# Choosing an implant dose

A wafer with uniform background doping $N_B=1\times10^{17}$ cm$^{-3}$ is to receive a layer of the opposite type. The layer must begin at the surface and end no deeper than 370 nm. Which dose $\Phi$ does this?

Let $f(x)$ be the probability density for an ion to stop at depth $x$. The implanted concentration is $\Phi f(x)$, so the doping type changes wherever

$$f(x)=\frac{N_B}{\Phi}.$$

A dose is then a horizontal line on a plot of $f$, and raising the dose lowers the line. The figure shows two model profiles with the same mean depth, 200 nm, and the same standard deviation, 60 nm. The Pearson type IV curve also has skewness $-0.6$ and kurtosis 4, where the Gaussian has 0 and 3. All dopants are taken to be electrically active and to stay where they stopped.

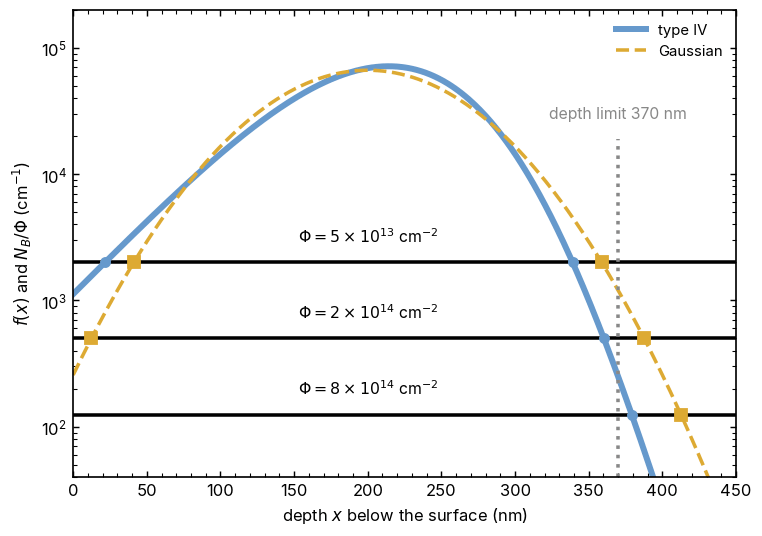

## Two heights set the window

Follow the line for $\Phi=5\times10^{13}$ cm$^{-2}$. It cuts the blue curve twice, so the converted layer is buried beneath a skin that keeps the background type. To remove the skin, the line must pass below the point where the blue curve meets the left axis, at about $1.1\times10^3$ cm$^{-1}$. This sets the smallest dose:

$$\Phi_{\min}\approx\frac{1\times10^{17}}{1.1\times10^{3}}\approx9\times10^{13}\ \text{cm}^{-2}.$$

The largest dose comes from the dotted line. Read the height at which the blue curve crosses it and divide $N_B$ by that height: the result is close to $4\times10^{14}$ cm$^{-2}$. Of the three doses drawn, only $2\times10^{14}$ cm$^{-2}$ lies in the window. It leaves about a factor of two in dose on either side, and its junction lies some 10 nm short of the limit.

Now compare the same two heights on the dashed curve. Their order is reversed. A Gaussian profile would need at least $4\times10^{14}$ cm$^{-2}$ to convert the surface, but at most $8\times10^{13}$ cm$^{-2}$ to respect the depth limit. No dose meets both demands.

## A rule for the choice

For a single-peaked profile with its peak between the surface and the depth limit $x_{\max}$, a suitable dose exists only if

$$f(0)>f(x_{\max}),\qquad \frac{\Phi_{\max}}{\Phi_{\min}}=\frac{f(0)}{f(x_{\max})}.$$

The background has cancelled. Doubling $N_B$ doubles both dose limits, but it cannot open a closed window; for that, the profile or the depth limit must change.

Both deciding heights lie far down the flanks, where even four moments do not fix the profile uniquely. Before committing to $2\times10^{14}$ cm$^{-2}$, check the concentration near the surface and near 370 nm on a test wafer; agreement around the peak is not enough.